# The Boltzmann limit on the swing of a thermionic switch

**Lecturer:** Take an n-channel transistor whose source and drain are reservoirs at one temperature $T$, with Fermi levels $\mu_s$ and $\mu_d=\mu_s-qV_D$. Here $q>0$ is the elementary charge, $E$ is electron energy, $I$ is the magnitude of the current, and the drain voltage $V_D>0$ is held fixed. Between the reservoirs stands a barrier with its top at $E_b$, and the gate lowers it. The question is how much gate voltage a given current ratio must cost.

**Student:** The current depends on the channel width, on scattering and on the number of modes. How can one bound cover all of them?

**Lecturer:** A constant prefactor cancels in a ratio of currents. So we write the current, take its logarithmic slope, and see what is left.

## Problem 1: the current over the barrier

**Lecturer:** Treat the carriers as independent and use the Landauer formula. Let the number of modes times the transmission be a constant $G_0$ for $E>E_b$ and zero for $E<E_b$. Find $I$, and then its form when $E_b$ lies many $kT$ above $\mu_s$.

### Solution

**Student:** With a factor 2 for spin I have

$$I=\frac{2q}{h}\,G_0\int_{E_b}^{\infty}(f_s-f_d)\,dE ,$$

where $f_s$ and $f_d$ are the Fermi functions of source and drain.

**Lecturer:** Now measure energies in units of $kT$:

$$u=\frac{E-E_b}{kT},\qquad \eta=\frac{E_b-\mu_s}{kT},\qquad v=\frac{qV_D}{kT}.$$

**Student:** Then $f_s=1/(1+e^{u+\eta})$ and $f_d=1/(1+e^{u+\eta+v})$. The function $-\ln(1+e^{-(u+\eta)})$ has the derivative $f_s$ with respect to $u$, so the source term integrates to $\ln(1+e^{-\eta})$. The drain term is the same with $\eta+v$ in place of $\eta$:

$$I=\frac{2q\,kT}{h}\,G_0\left[\ln(1+e^{-\eta})-\ln(1+e^{-\eta-v})\right].$$

**Lecturer:** For large $\eta$ both exponentials are small, and $\ln(1+y)/y\to1$ as $y\to0$. This gives the tail form

$$I\simeq\frac{2q\,kT}{h}\,G_0\,(1-e^{-v})\,e^{-\eta}.$$

**Student:** So the drain voltage sits in the factor $1-e^{-v}$, and the barrier sits in $e^{-\eta}$?

**Lecturer:** Yes. At fixed $T$ and $V_D$ the tail form obeys $d\ln I/d\eta=-1$. One factor of ten in current takes a barrier change of $kT\ln10$, whatever the values of $G_0$ and $V_D$.

## Problem 2: can another spectrum or a degenerate source do better?

**Student:** I object to the constant $G_0$. What if the transmission rises with energy, or the barrier top comes close to the Fermi level? Could the current then respond more steeply?

**Lecturer:** Let us find out. Replace $G_0$ by any non-negative function $G(u)$ of the energy above the barrier top, not zero everywhere, for which the integrals converge. Keep the full Fermi functions. Define the logarithmic slope $g=-d\ln I/d\eta$ and bound it.

### Solution

**Student:** The current is proportional to $\int_0^\infty G(u)(f_s-f_d)\,du$. The limits and $G(u)$ do not depend on $\eta$, so the derivative acts on the Fermi functions alone. Each of them obeys $-\partial f/\partial\eta=f(1-f)$.

**Lecturer:** Subtract the drain term from the source term and factor:

$$f_s(1-f_s)-f_d(1-f_d)=(f_s-f_d)(1-f_s-f_d).$$

**Student:** Then the slope is

$$g=\frac{\int_0^\infty G\,(f_s-f_d)(1-f_s-f_d)\,du}{\int_0^\infty G\,(f_s-f_d)\,du}.$$

That is an average of $1-f_s-f_d$.

**Lecturer:** Its weight $G(f_s-f_d)$ is non-negative, because $V_D>0$ makes $f_s>f_d$. Both occupations are positive, so the averaged quantity is below 1, and $g<1$. For a bound from below, let $f_b=1/(1+e^{\eta})$ be the source occupation at the barrier top. Since $f_d<f_s\le f_b$ for all $u\ge0$,

$$1-2f_b<g<1 .$$

**Student:** So a rising transmission cannot bring $g$ to 1 or above?

**Lecturer:** It cannot if it is tied to the barrier top, because then it enters through the weights of the average. The lower bound also shows that $g\to1$ when $f_b\to0$. The Boltzmann tail is therefore the steepest case, approached from below.

**Student:** Give me a case where the slope is visibly worse.

**Lecturer:** Take constant $G$, $v\to\infty$ and $\eta=0$, so that the barrier top is level with $\mu_s$. The result of Problem 1 gives $g=f_b/\ln(1+e^{-\eta})=1/(2\ln2)$, which is 0.721. A decade of current then costs a larger barrier change than in the tail, by the local factor $1/g$ of 1.39.

The barrier height $\eta$ is varied in the plot, which shows the slope $g$ at $v\to\infty$ for constant $G$ and for a transmission that rises as $G\propto u$. The rising transmission gives the larger slope, but both curves stay between the lower bound $1-2f_b$ and 1, and they approach 1 from below as the barrier rises.

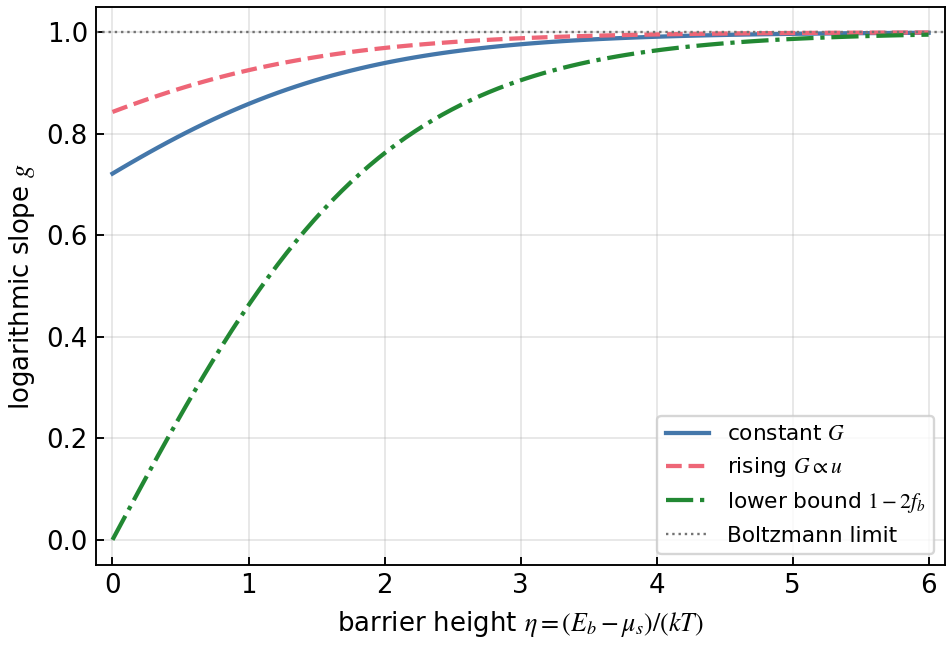

## Problem 3: how much of the gate voltage reaches the barrier?

**Lecturer:** So far we have moved the barrier, and you pay at the gate. Take a p-type body with uniform, fully ionized doping $N_A$ and permittivity $\varepsilon_s$, under an oxide of capacitance $C_{ox}$ per area. Let $\psi_s>0$ be the surface potential relative to the neutral body. The interface has a constant density $D_{it}$ of traps per area and energy, and their occupation follows the body Fermi level. Mobile charge is left out for now. Find $n=dV_G/d\psi_s$.

### Solution

**Student:** The gate voltage above flat band divides between the silicon and the oxide. If $Q$ is the magnitude of the negative charge per area added since flat band, Gauss's law gives

$$V_G-V_{FB}=\psi_s+\frac{Q}{C_{ox}},\qquad Q=Q_{dep}+Q_{it}.$$

**Lecturer:** Use the depletion approximation for $Q_{dep}$: charge density $-qN_A$ down to a depth $W$, and no field beyond it.

**Student:** The field at a distance $x$ from the depletion edge is $qN_Ax/\varepsilon_s$. Integrating up to the surface gives $\psi_s=qN_AW^2/(2\varepsilon_s)$. Therefore

$$W=\sqrt{\frac{2\varepsilon_s\psi_s}{qN_A}},\qquad Q_{dep}=qN_AW=\sqrt{2\varepsilon_s qN_A\psi_s}.$$

Differentiating,

$$C_{dep}=\frac{dQ_{dep}}{d\psi_s}=\sqrt{\frac{\varepsilon_s qN_A}{2\psi_s}}=\frac{\varepsilon_s}{W}.$$

**Lecturer:** And the traps?

**Student:** A rise $d\psi_s$ lowers the trap energies by $q\,d\psi_s$ relative to the Fermi level. That fills $D_{it}\,q\,d\psi_s$ more traps per area, each with charge $-q$. So $Q_{it}=q^2D_{it}\psi_s$ and $C_{it}=q^2D_{it}$.

**Lecturer:** Put both into the derivative of $V_G$:

$$n=\frac{dV_G}{d\psi_s}=1+\frac{C_{dep}+C_{it}}{C_{ox}} .$$

**Student:** Could $n$ drop below 1?

**Lecturer:** With $C_{ox}>0$ that would need $C_{dep}+C_{it}<0$. The two expressions we derived are non-negative, so here $n\ge1$. Mobile charge whose magnitude does not fall as $\psi_s$ rises adds one more non-negative capacitance to the sum, and $n\ge1$ survives.

## Problem 4: the swing and the price of a current ratio

**Lecturer:** Let the barrier top follow the surface potential, $dE_b=-q\,d\psi_s$, and let the drain have no influence on it. Define the swing $S=dV_G/d\log_{10}I$. Find $S$, and the least gate voltage change $\Delta V_G$ that takes the current from $I_{off}$ to $I_{on}>I_{off}$ by raising $\psi_s$.

### Solution

**Student:** From $d\eta=-q\,d\psi_s/(kT)$ and the definition of $g$ I get $d\ln I=g\,q\,d\psi_s/(kT)$. With $dV_G=n\,d\psi_s$ and $g>0$,

$$S=\ln10\,\frac{kT}{q}\,\frac{n}{g}.$$

In the Boltzmann tail $g\to1$, and

$$S=\ln10\,\frac{kT}{q}\left(1+\frac{C_{dep}+C_{it}}{C_{ox}}\right).$$

**Lecturer:** Since $n\ge1$ and $g<1$, the swing stays above

$$S_B=\ln10\,\frac{kT}{q}.$$

At 300 K this is 59.5 mV per decade.

**Student:** And the total price is $S\log_{10}(I_{on}/I_{off})$? But $C_{dep}$ changes with $\psi_s$, so which $S$ do I insert?

**Lecturer:** Integrate first. Because $g<1$,

$$\ln\frac{I_{on}}{I_{off}}=\frac{q}{kT}\int g\,d\psi_s\le\frac{q}{kT}\,\Delta\psi_s .$$

The gate must supply $\Delta V_G=\int n\,d\psi_s\ge n_{min}\,\Delta\psi_s$, where $n_{min}$ is the smallest $n$ on the path. Together,

$$\Delta V_G\ \ge\ n_{min}\,S_B\log_{10}\frac{I_{on}}{I_{off}}\ \ge\ S_B\log_{10}\frac{I_{on}}{I_{off}} .$$

**Student:** So I insert the smallest tail swing on the path, and $S_B$ if I know nothing about the capacitances. Does the bound stop when the transistor leaves the subthreshold range?

**Lecturer:** No step used the tail form. Degeneracy lowers $g$, and added mobile charge of the kind described raises $n$, so the last inequality holds above threshold too, under the same premises.

**Student:** And if I cool the device?

**Lecturer:** $S_B$ is proportional to $T$. At half the temperature the floor is 29.8 mV per decade.

## Problem 5: which premise must a steeper switch give up?

**Student:** Then no switch can beat $S_B$ at a given temperature?

**Lecturer:** The proof covers switches that meet its premises. Drop one of them: let carriers pass with constant $G_0$ between $E_b$ and an upper edge $E_t$ that stays fixed relative to $\mu_s$. Nothing passes outside this window. Both energies lie in the Boltzmann tail, and the gate widens the window by lowering $E_b$. Find the swing with respect to $\psi_s$.

### Solution

**Student:** With $\eta_t=(E_t-\mu_s)/(kT)$ the integral of the tail stops at the upper edge:

$$I=\frac{2q\,kT}{h}\,G_0\,(1-e^{-v})\left(e^{-\eta}-e^{-\eta_t}\right).$$

For the window width $w=E_t-E_b$ the slope is

$$g=\frac{e^{-\eta}}{e^{-\eta}-e^{-\eta_t}}=\frac{1}{1-e^{-w/kT}} .$$

This exceeds 1! How does that agree with Problem 2?

**Lecturer:** There $G$ was a fixed function of $u$. Here its upper edge sits at $u=\eta_t-\eta$ and moves when the gate acts, which adds a positive boundary term to $-dI/d\eta$. The swing becomes

$$\frac{d\psi_s}{d\log_{10}I}=S_B\left(1-e^{-w/kT}\right).$$

**Student:** So it tends to zero as the window closes?

**Lecturer:** Yes, and it returns to $S_B$ when $w\gg kT$. For an assumed width of 10 meV at 300 K it is 19.1 mV per decade. With $dV_G=n\,d\psi_s$ the gate swing is $n$ times the swing with respect to $\psi_s$. Cutting off the hot tail at an edge fixed relative to $\mu_s$ is therefore one way past the limit, provided that $n(1-e^{-w/kT})<1$. The formula for $n$ shows another: a negative sum $C_{dep}+C_{it}$ with positive $C_{ox}$ would give $n<1$.

## Problem 6: a bulk silicon transistor

**Lecturer:** Return to the thermionic switch. The body is silicon with $N_A$ = 10¹⁸ cm⁻³, the SiO₂ layer is 2 nm thick, and $T$ = 300 K. The source is tied to the body, so $\mu_s$ equals the body Fermi level. We want an on/off ratio of 5 decades within the depletion range, with mobile charge left out. Find the swing at the upper end, the gate voltage spent, and the floor.

**Student:** I need more data than that.

**Lecturer:** For silicon at 300 K use the compiled dielectric constant 11.7 (Ioffe Institute) and the compiled band gap 1.12 eV (Wing 2021). The rest are assumed model parameters:

- oxide dielectric constant 3.9;
- trap density $D_{it}$ = 5 × 10¹¹ cm⁻² eV⁻¹;
- surface potential at the on point $\psi_{on}$ = 0.8 V;
- body Fermi level 0.1 eV above the valence band edge.

### Solution

**Student:** First I check the tail. The conduction band edge at the surface lies above $\mu_s$ by the band gap, less the height of the Fermi level above the valence band, less $q\psi_{on}$. That is 0.220 eV, or 8.51 in units of $kT$.

**Lecturer:** So $f_b$ is 2.01 × 10⁻⁴, and Problem 2 places $g$ between 0.99960 and 1. At lower $\psi_s$ the barrier is higher and $g$ lies closer to 1. You may set $g=1$ at the three figures we print.

**Student:** The depletion width at the on point is 32.2 nm. The capacitances per area are:

| Quantity | Value in F/m² |
|---|---|
| $C_{ox}$ | 0.0173 |
| $C_{dep}$ at $\psi_{on}$ | 0.00322 |
| $C_{it}$ | 8.01 × 10⁻⁴ |

They give $n$ = 1.23 and a swing of 73.4 mV per decade.

**Lecturer:** Now go down by 5 decades.

**Student:** The surface potential must fall by $\Delta\psi_s=(kT/q)\ln(I_{on}/I_{off})$, which is 0.298 V. The off point is at $\psi_{off}$ = 0.502 V. There the depletion layer is thinner and $C_{dep}$ is larger, so the swing is 76.3 mV per decade.

**Lecturer:** Then do not multiply by either one. Take the difference of the gate voltages from Problem 3:

$$\Delta V_G=\left(1+\frac{C_{it}}{C_{ox}}\right)\Delta\psi_s+\frac{\sqrt{2\varepsilon_s qN_A}}{C_{ox}}\left(\sqrt{\psi_{on}}-\sqrt{\psi_{off}}\right).$$

**Student:** That is 0.373 V. The smallest swing on the path is the one at the on point, and its bound is 0.367 V. The floor from $S_B$ alone is 0.298 V.

**Lecturer:** The order is right: the gate voltage spent exceeds the bound with $n_{min}$, which exceeds the floor. The difference between the spent voltage and the floor, 0.0758 V, is the change of the voltage across the oxide.

**Student:** A thinner oxide would reduce that part. How thin must it be for 65 mV per decade at the on point?

**Lecturer:** Keep $\psi_{on}$, the doping and $D_{it}$, and solve the tail formula for the thickness, with $\varepsilon_{ox}$ the oxide permittivity:

$$t_{ox}=\frac{\varepsilon_{ox}}{C_{dep}+C_{it}}\left(\frac{S}{S_B}-1\right).$$

The model asks for 0.789 nm.

**Student:** And for a swing below $S_B$?

**Lecturer:** Then the bracket is negative, and no positive thickness solves the equation. As $t_{ox}\to0$ the tail swing falls to $S_B$. In this model a better gate removes the factor $n$, while the factor $\ln10\,kT/q$ stays, because it comes from the energy distribution of the carriers in the source.